# Entropy balance and local entropy production of a multicomponent fluid

For a fluid mixture in local equilibrium, the balances of mass, momentum and energy fix the rate of change of the entropy. We write that rate as the sum of a flux term and a source,

$$\rho\,\frac{ds}{dt}=-\nabla\cdot\mathbf J_s+\sigma ,$$

derive the entropy flux $\mathbf J_s$ and the entropy production $\sigma$, and evaluate the balance for a model of aqueous NaCl that carries a current in a concentration gradient.

## 1. Conventions

The fluid has components $k=1,\dots,n$ with molar masses $M_k$, mass densities $\rho_k$ and velocities $\mathbf v_k$. The total density, the mass fractions and the barycentric velocity are

$$\rho=\sum_k\rho_k,\qquad y_k=\frac{\rho_k}{\rho},\qquad \mathbf v=\sum_k y_k\mathbf v_k .$$

The diffusion fluxes are mass fluxes relative to $\mathbf v$, and the definition of $\mathbf v$ makes their sum vanish:

$$\mathbf J_k=\rho_k(\mathbf v_k-\mathbf v),\qquad \sum_k\mathbf J_k=0. \tag{1}$$

The material derivative is $d/dt=\partial_t+\mathbf v\cdot\nabla$. The internal energy $u$, entropy $s$, enthalpy $h$, chemical potentials $\mu_k$ and external forces $\mathbf F_k$ are taken per unit mass. A tilde marks a molar quantity, as in $\tilde\mu_k=M_k\mu_k$.

Reaction $r$ has stoichiometric coefficients $\nu_{kr}$, positive for products and negative for reactants. Its rate $w_r$ is counted in moles per unit volume and time.

Greek indices are Cartesian and are summed when repeated. For a tensor $\mathsf P$ we write $(\nabla\cdot\mathsf P)_\beta=\partial_\alpha P_{\alpha\beta}$, $(\mathsf P\cdot\mathbf v)_\alpha=P_{\alpha\beta}v_\beta$ and $\mathsf P:\nabla\mathbf v=P_{\alpha\beta}\,\partial_\alpha v_\beta$. All fields are continuously differentiable, the motion is nonrelativistic, and the temperature $T$ is positive.

## 2. Premises

**P1. Mass.** Each component is transported with its own velocity and is produced by the reactions, each of which conserves mass:

$$\partial_t\rho_k+\nabla\cdot(\rho_k\mathbf v_k)=M_k\sum_r\nu_{kr}w_r,\qquad \sum_k\nu_{kr}M_k=0. \tag{2}$$

**P2. Momentum.** The momentum density $\rho\mathbf v$ changes through convection, contact forces and external forces:

$$\partial_t(\rho\mathbf v)+\nabla\cdot(\rho\mathbf v\mathbf v+\mathsf P)=\sum_k\rho_k\mathbf F_k,\qquad \mathsf P=p\,\mathsf 1+\Pi. \tag{3}$$

Here $p$ is the thermodynamic pressure. The viscous pressure tensor $\Pi$ is symmetric and is the negative of the viscous stress tensor.

**P3. Energy.** The energy per unit mass is $e=u+v^2/2$, which defines $u$. External fields act on the fluid through the forces $\mathbf F_k$, each working at the velocity of its own component, and the fluid stores no polarisation or magnetisation energy:

$$\partial_t(\rho e)+\nabla\cdot(\rho e\,\mathbf v+\mathsf P\cdot\mathbf v+\mathbf J_q)=\sum_k\rho_k\mathbf F_k\cdot\mathbf v_k. \tag{4}$$

This equation defines the heat flux $\mathbf J_q$ as the energy flux that remains after convection and the work of $\mathsf P$ have been taken out.

**P4. Local equilibrium.** At each point, $s$ is the same function of $u$, $1/\rho$ and the $y_k$ as in equilibrium. Its differential is the Gibbs relation

$$T\,ds=du+p\,d(1/\rho)-\sum_k\mu_k\,dy_k. \tag{5}$$

With $\mu_k$ regarded as a function of $T$, $p$ and composition, the partial specific entropies and enthalpies are

$$s_k=-\left(\frac{\partial\mu_k}{\partial T}\right)_{p,y},\qquad h_k=\mu_k+Ts_k .$$

The equilibrium functions are extensive, so Euler's theorem gives

$$\sum_k y_k\mu_k=h-Ts,\qquad \sum_k y_ks_k=s,\qquad \sum_k y_kh_k=h=u+\frac p\rho. \tag{6}$$

**P5. Local second law.** The source $\sigma$ identified in Step 5 is non-negative at each point and time. This inequality is an independent premise, and the balance equation is derived without it.

## 3. Derivation

### Step 1. The balances along the flow

Sum (2) over $k$. The reaction terms cancel because $\sum_k\nu_{kr}M_k=0$, and the continuity equation remains:

$$\partial_t\rho+\nabla\cdot(\rho\mathbf v)=0. \tag{7}$$

For any field $a$ the product rule gives

$$\partial_t(\rho a)+\nabla\cdot(\rho a\mathbf v)=a\,[\partial_t\rho+\nabla\cdot(\rho\mathbf v)]+\rho\,(\partial_ta+\mathbf v\cdot\nabla a).$$

The square bracket vanishes by (7), so

$$\partial_t(\rho a)+\nabla\cdot(\rho a\mathbf v)=\rho\,\frac{da}{dt}. \tag{8}$$

First put $a=1/\rho$. Then put $a=y_k$ and use (2) with $\rho_k\mathbf v_k=\rho_k\mathbf v+\mathbf J_k$. The two results are

$$\rho\,\frac{d(1/\rho)}{dt}=\nabla\cdot\mathbf v,\qquad \rho\,\frac{dy_k}{dt}=-\nabla\cdot\mathbf J_k+M_k\sum_r\nu_{kr}w_r. \tag{9}$$

### Step 2. Kinetic energy

Applying (8) to each Cartesian component of $\mathbf v$ turns (3) into the equation of motion

$$\rho\,\frac{d\mathbf v}{dt}=-\nabla\cdot\mathsf P+\sum_k\rho_k\mathbf F_k. \tag{10}$$

Take the scalar product with $\mathbf v$ and use $v_\beta\,\partial_\alpha P_{\alpha\beta}=\partial_\alpha(P_{\alpha\beta}v_\beta)-P_{\alpha\beta}\,\partial_\alpha v_\beta$:

$$\rho\,\frac{d}{dt}\frac{v^2}{2}=-\nabla\cdot(\mathsf P\cdot\mathbf v)+\mathsf P:\nabla\mathbf v+\sum_k\rho_k\mathbf F_k\cdot\mathbf v. \tag{11}$$

### Step 3. Internal energy

By (8) with $a=e$, the energy balance (4) reads

$$\rho\,\frac{de}{dt}=-\nabla\cdot(\mathsf P\cdot\mathbf v+\mathbf J_q)+\sum_k\rho_k\mathbf F_k\cdot\mathbf v_k .$$

Subtract (11). The divergence of $\mathsf P\cdot\mathbf v$ cancels, and the force terms combine into $\sum_k\rho_k(\mathbf v_k-\mathbf v)\cdot\mathbf F_k=\sum_k\mathbf J_k\cdot\mathbf F_k$. Since $\mathsf P:\nabla\mathbf v=p\,\nabla\cdot\mathbf v+\Pi:\nabla\mathbf v$, we obtain

$$\rho\,\frac{du}{dt}=-\nabla\cdot\mathbf J_q-p\,\nabla\cdot\mathbf v-\Pi:\nabla\mathbf v+\sum_k\mathbf J_k\cdot\mathbf F_k. \tag{12}$$

A force per unit mass that is the same for all components, such as gravity, drops out of (12) because $\sum_k\mathbf J_k=0$.

### Step 4. The Gibbs relation along the flow

By P4, $s$ depends on position and time through $u$, $1/\rho$ and the $y_k$. The chain rule and (5) then give

$$\rho T\,\frac{ds}{dt}=\rho\,\frac{du}{dt}+p\,\rho\,\frac{d(1/\rho)}{dt}-\sum_k\mu_k\,\rho\,\frac{dy_k}{dt}.$$

Insert (9) and (12). The compression term $-p\,\nabla\cdot\mathbf v$ of (12) cancels against the volume term. The reaction terms are collected by defining the affinity

$$A_r=-\sum_k\nu_{kr}M_k\mu_k, \tag{13}$$

which is positive when the forward reaction lowers the Gibbs energy at fixed $T$ and $p$. The result is

$$\rho\,\frac{ds}{dt}=\frac1T\Big[-\nabla\cdot\mathbf J_q+\sum_k\mu_k\nabla\cdot\mathbf J_k+\sum_k\mathbf J_k\cdot\mathbf F_k-\Pi:\nabla\mathbf v+\sum_rA_rw_r\Big]. \tag{14}$$

### Step 5. Flux and source

The first two terms of (14) contain divergences of fluxes. The product rule turns each into a total divergence plus a flux multiplied by a gradient:

$$-\frac{\nabla\cdot\mathbf J_q}{T}=-\nabla\cdot\frac{\mathbf J_q}{T}+\mathbf J_q\cdot\nabla\frac1T,$$

$$\frac{\mu_k}{T}\,\nabla\cdot\mathbf J_k=\nabla\cdot\frac{\mu_k\mathbf J_k}{T}-\mathbf J_k\cdot\nabla\frac{\mu_k}{T}.$$

We assign the total divergences to the entropy flux and the remaining terms to the source. This gives the **entropy balance**

$$\rho\,\frac{ds}{dt}=-\nabla\cdot\mathbf J_s+\sigma, \tag{15}$$

with the **entropy flux**

$$\mathbf J_s=\frac1T\Big(\mathbf J_q-\sum_k\mu_k\mathbf J_k\Big) \tag{16}$$

and the **local entropy production**

$$\sigma=\mathbf J_q\cdot\nabla\frac1T-\sum_k\mathbf J_k\cdot\Big[\nabla\frac{\mu_k}{T}-\frac{\mathbf F_k}{T}\Big]-\frac{\Pi:\nabla\mathbf v}{T}+\sum_r\frac{A_rw_r}{T}. \tag{17}$$

Equations (15) to (17) hold under P1 to P4, and P5 adds $\sigma\ge0$ for the sum of the four terms. Each term is a flux multiplied by a thermodynamic force; in order, they belong to heat conduction, diffusion, viscous flow and reaction.

The production vanishes when $T$ is uniform, $\nabla\mu_k=\mathbf F_k$, all $A_r$ are zero and the fluid moves rigidly. In a rigid motion $\nabla\mathbf v$ is antisymmetric, so its contraction with the symmetric $\Pi$ is zero.

Integrate (15) over a volume that moves with $\mathbf v$, has outward normal $\mathbf n$ and exchanges no matter, so that $\mathbf J_k\cdot\mathbf n=0$ on its surface. By (8), Reynolds' transport theorem and Gauss's theorem, its entropy $S=\int\rho s\,dV$ obeys

$$\frac{dS}{dt}+\oint\frac{\mathbf J_q\cdot\mathbf n}{T}\,dA=\int\sigma\,dV\ge0 ,$$

which is the Clausius inequality.

### Step 6. The reduced heat flux

The diffusion force in (17) contains a part proportional to $\nabla T$. To separate it, let $(\nabla\mu_k)_T$ denote the part of $\nabla\mu_k$ that comes from the gradients of pressure and composition:

$$\nabla\mu_k=-s_k\nabla T+(\nabla\mu_k)_T. \tag{18}$$

With $\nabla(1/T)=-\nabla T/T^2$ and $h_k=\mu_k+Ts_k$,

$$\nabla\frac{\mu_k}{T}=\frac{(\nabla\mu_k)_T}{T}-\frac{\mu_k+Ts_k}{T^2}\,\nabla T=\frac{(\nabla\mu_k)_T}{T}+h_k\nabla\frac1T .$$

In (17), the last term contributes $-\sum_kh_k\mathbf J_k\cdot\nabla(1/T)$, which joins the heat term. Define the reduced heat flux and the diffusion forces by

$$\mathbf J_q'=\mathbf J_q-\sum_kh_k\mathbf J_k,\qquad \mathbf X_k=-\frac{(\nabla\mu_k)_T-\mathbf F_k}{T}. \tag{19}$$

The same entropy production then reads

$$\sigma=\mathbf J_q'\cdot\nabla\frac1T+\sum_k\mathbf J_k\cdot\mathbf X_k-\frac{\Pi:\nabla\mathbf v}{T}+\sum_r\frac{A_rw_r}{T}. \tag{20}$$

Substituting $\mathbf J_q=\mathbf J_q'+\sum_kh_k\mathbf J_k$ in (16) and using $h_k-\mu_k=Ts_k$ gives

$$\mathbf J_s=\frac{\mathbf J_q'}{T}+\sum_ks_k\mathbf J_k. \tag{21}$$

Entropy therefore moves relative to the fluid with the reduced heat flux and with the partial entropies of the diffusing components. By (8), and by $\rho s=\sum_k\rho_ks_k$ from (6), the balance at a fixed point is

$$\partial_t(\rho s)+\nabla\cdot\Big(\frac{\mathbf J_q'}{T}+\sum_ks_k\rho_k\mathbf v_k\Big)=\sigma. \tag{22}$$

### Step 7. Change of reference velocity

Differentiate the first relation of (6), with $h=u+p/\rho$, and subtract (5). This gives the Gibbs–Duhem relation $\sum_ky_k\,d\mu_k=-s\,dT+dp/\rho$. When (18) is inserted, the temperature terms cancel because $\sum_ky_ks_k=s$, leaving $\sum_k\rho_k(\nabla\mu_k)_T=\nabla p$. Hence

$$T\sum_k\rho_k\mathbf X_k=-\nabla p+\sum_k\rho_k\mathbf F_k .$$

We define mechanical equilibrium by $d\mathbf v/dt=0$ and $\nabla\cdot\Pi=0$. Under these conditions the right-hand side vanishes by (10). Adding $(\mathbf v-\mathbf v^*)\cdot\sum_k\rho_k\mathbf X_k=0$ to the diffusion term shows that, for any velocity $\mathbf v^*$,

$$\sum_k\mathbf J_k\cdot\mathbf X_k=\sum_k\rho_k(\mathbf v_k-\mathbf v^*)\cdot\mathbf X_k. \tag{23}$$

Choosing the solvent velocity for $\mathbf v^*$ removes the solvent from the sum.

## 4. A salt solution carrying a current

### The model

A layer $0\le x\le L$ contains water, Na$^+$ and Cl$^-$, with the ions labelled $+$ and $-$. All fields depend on $x$ alone and all vectors point along $x$. We write $R$ for the gas constant, $\mathcal F$ for the Faraday constant and $E=-d\phi/dx$ for the electric field. The model has five further premises.

- **M1.** The state is steady, the water is at rest, and no reactions occur in the layer. Reservoirs hold the molar salt concentration at $c_a$ for $x=0$ and at $c_b<c_a$ for $x=L$.
- **M2.** The salt is fully dissociated. Electroneutrality takes the place of Poisson's equation, so both ions have the concentration $c(x)$. The external forces are $M_\pm F_\pm=\pm\mathcal FE$ on the ions and zero on the water.
- **M3.** The density $\rho$ is a constant and $\Pi=0$. The ions are ideal solutes, $\tilde\mu_\pm=\tilde\mu_\pm^\circ(T,p)+RT\ln(c/c^\circ)$, with a fixed standard concentration $c^\circ$.
- **M4.** Heat flows by $J_q'=-\lambda\,dT/dx$, in the limit $\lambda\to\infty$ at finite $J_q'$. Then $T$ is uniform, and the heat term $J_q'^{\,2}/(\lambda T^2)$ of (20) tends to zero.
- **M5.** The molar flux $N_\pm=cv_\pm$ of each ion is proportional to its own molar driving force $f_\pm=TM_\pm X_\pm$. We write $N_\pm=D_\pm cf_\pm/(RT)$, with assumed constant diffusion coefficients $D_\pm>0$.

At constant $\rho$, (7) makes $v$ uniform, so $dv/dt=0$ in the steady state. Electroneutrality makes the total force density zero, and (10) then makes $p$ uniform. The layer is thus in mechanical equilibrium, and (23) applies with the water as reference.

### Local production

With $c_x=dc/dx$, definition (19) gives $f_\pm=\pm\mathcal FE-RTc_x/c$. The diffusion term is the one that survives in (20), so

$$T\sigma=N_+f_++N_-f_-=\frac{RT}{c}\left(\frac{N_+^2}{D_+}+\frac{N_-^2}{D_-}\right). \tag{24}$$

This is non-negative, so the model satisfies P5. To express it through the current density $i=\mathcal F(N_+-N_-)$, define the transference numbers, the salt diffusion coefficient and the molar conductivity:

$$t_\pm=\frac{D_\pm}{D_++D_-},\qquad D_s=\frac{2D_+D_-}{D_++D_-},\qquad \Lambda=\frac{\mathcal F^2(D_++D_-)}{RT}.$$

By M5, $N_\pm=-D_\pm c_x\pm D_\pm c\,\mathcal FE/(RT)$, and therefore $i=\Lambda cE-\mathcal F(D_+-D_-)c_x$. Solving for the field gives

$$E=\frac{i}{\Lambda c}+\frac{RT}{\mathcal F}\,(t_+-t_-)\,\frac{c_x}{c}. \tag{25}$$

Put this field back into the fluxes and use $t_++t_-=1$ and $2D_+t_-=2D_-t_+=D_s$:

$$N_\pm=\pm\frac{t_\pm i}{\mathcal F}-D_sc_x. \tag{26}$$

When (26) is inserted in (24), the terms in $i\,c_x$ cancel because $t_+/D_+=t_-/D_-$. The squares simplify through $t_+^2/D_++t_-^2/D_-=1/(D_++D_-)$ and $1/D_++1/D_-=2/D_s$, which leaves

$$\sigma=\frac{i^2}{T\Lambda c}+\frac{2RD_s\,c_x^2}{c}. \tag{27}$$

The production is the sum of an ohmic part and a salt-diffusion part, and neither depends on the direction of the current.

### Production in the whole layer

In the steady state without reactions, (2) makes $N_+$ and $N_-$ uniform. Then $i$ is uniform, and (26) makes $c_x$ uniform as well. With $\Delta c=c_a-c_b$ and $\ell=\ln(c_a/c_b)$,

$$c(x)=c_a-\Delta c\,\frac xL,\qquad \int_0^L\frac{dx}{c}=\frac{L\ell}{\Delta c}.$$

Integrating (25) gives the voltage $U=\phi(0)-\phi(L)$ in terms of the area-specific resistance $R_A$ and the diffusion voltage $U_d$:

$$U=iR_A+U_d,\qquad R_A=\frac{L\ell}{\Lambda\,\Delta c},\qquad U_d=\frac{RT}{\mathcal F}\,(t_--t_+)\,\ell. \tag{28}$$

Integrating (27) gives the entropy production per unit area:

$$\Sigma=\int_0^L\sigma\,dx=\frac{i^2R_A}{T}+\frac{2RD_s\,\Delta c\;\ell}{L}. \tag{29}$$

### Entropy leaving the layer

By (22), $\Sigma$ must equal the net entropy outflow through the two faces, which we now compute from the energy balance and the partial entropies. By (6) and (19), the energy flux in (4) is $J_q'+\tilde h_+N_++\tilde h_-N_-+\rho v^3/2$, and the source is $iE$.

From M3, $\tilde s_\pm=\tilde s_\pm^\circ(T,p)-R\ln(c/c^\circ)$, so $\tilde h_\pm=\tilde\mu_\pm+T\tilde s_\pm$ does not depend on $c$. All terms of the energy flux other than $J_q'$ are therefore uniform, and $dJ_q'/dx=iE$. The layer gives off heat at the rate $J_q'(L)-J_q'(0)=iU$ per unit area.

The partial molar entropy of each ion is larger by $R\ell$ at $x=L$ than at $x=0$. The net entropy outflow per unit area is thus

$$\Phi=\frac{iU}{T}+R\ell\,(N_++N_-). \tag{30}$$

By (26), $N_++N_-=(t_+-t_-)\,i/\mathcal F+2D_s\Delta c/L$. The part proportional to $i$ cancels $iU_d/T$ in (30), and the remaining terms are those of (29). Hence $\Phi=\Sigma$, as the entropy balance requires.

## 5. Numerical illustration

Take $T$ = 300 K, $L$ = 1 mm, $c_a$ = 10 mol/m³, $c_b$ = 1 mol/m³ and a current density of magnitude 2 A/m². The assumed diffusion coefficients are $D_+$ = 1.3 × 10⁻⁹ m²/s and $D_-$ = 2.0 × 10⁻⁹ m²/s. All results below belong to the model M1 to M5 with these parameters.

The transport coefficients are $t_+$ = 0.394, $D_s$ = 1.58 × 10⁻⁹ m²/s and $\Lambda$ = 0.0123 S m²/mol. Equation (28) gives $R_A$ = 0.0208 Ω m² and $U_d$ = 12.6 mV.

By (27), $\sigma$ varies across the layer as $1/c$. It rises from 0.321 W/(m³ K) at the concentrated face to 3.21 W/(m³ K) at the dilute face.

In (29), the ohmic part is 2.77 × 10⁻⁴ W/(m² K) and the diffusion part is 5.43 × 10⁻⁴ W/(m² K). Their sum is $\Sigma$ = 8.20 × 10⁻⁴ W/(m² K), of which diffusion supplies 66.2 %. The table gives the terms of the outflow (30) for both directions of the current, with $i>0$ directed towards the dilute face.

| Quantity | $i>0$ | $i<0$ |
|---|---|---|
| $N_+$ in mol/(m² s) | 2.23 × 10⁻⁵ | 6.02 × 10⁻⁶ |
| $N_-$ in mol/(m² s) | 1.62 × 10⁻⁶ | 2.67 × 10⁻⁵ |
| $U$ in mV | 54.2 | −28.9 |
| Outflow with heat, $iU/T$, in W/(m² K) | 3.61 × 10⁻⁴ | 1.93 × 10⁻⁴ |
| Outflow with ions, $R\ell(N_++N_-)$, in W/(m² K) | 4.59 × 10⁻⁴ | 6.27 × 10⁻⁴ |
| Total outflow $\Phi$ in W/(m² K) | 8.20 × 10⁻⁴ | 8.20 × 10⁻⁴ |

Reversing the current changes how the outflow is shared between heat and ions, while the total stays equal to $\Sigma$. In both directions the electrical power divided by the temperature, $iU/T$, is smaller than the entropy production, and the difference leaves the layer as partial entropy of the ions.

The current density $i$ is varied in the figure, which shows the production (29) and the two terms of the outflow (30) with $T$, $L$, $c_a$, $c_b$ and $D_\pm$ fixed at the values above. The production is a parabola symmetric in $i$, and its minimum at $i=0$ is the diffusion part, 5.43 × 10⁻⁴ W/(m² K), which leaves entirely with the ions. The outflow with the ions falls linearly with $i$ because $t_+<t_-$, and the term $iU_d/T$ in the outflow with heat makes up for this, so the two curves add up to $\Sigma$ at every current.

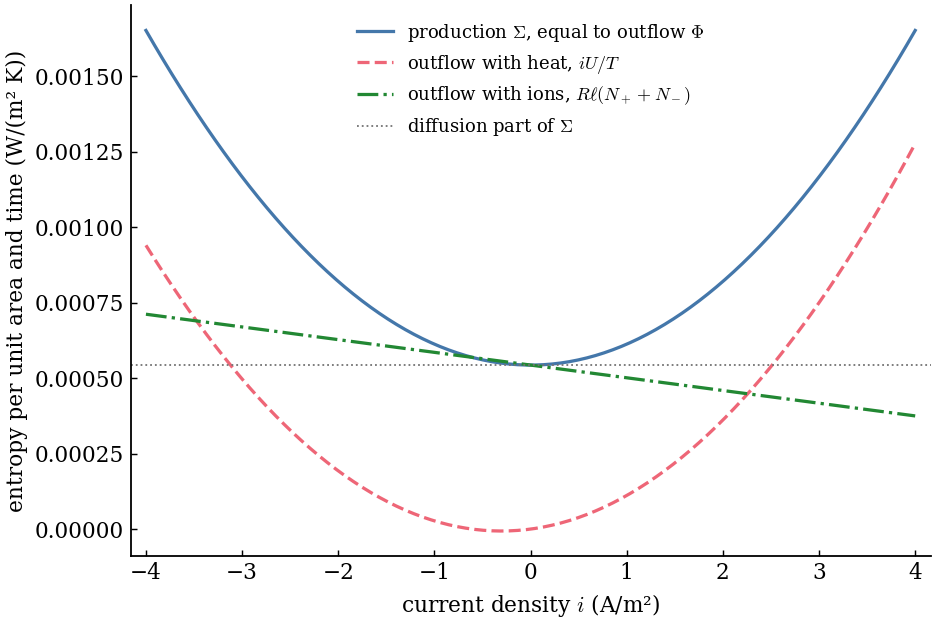

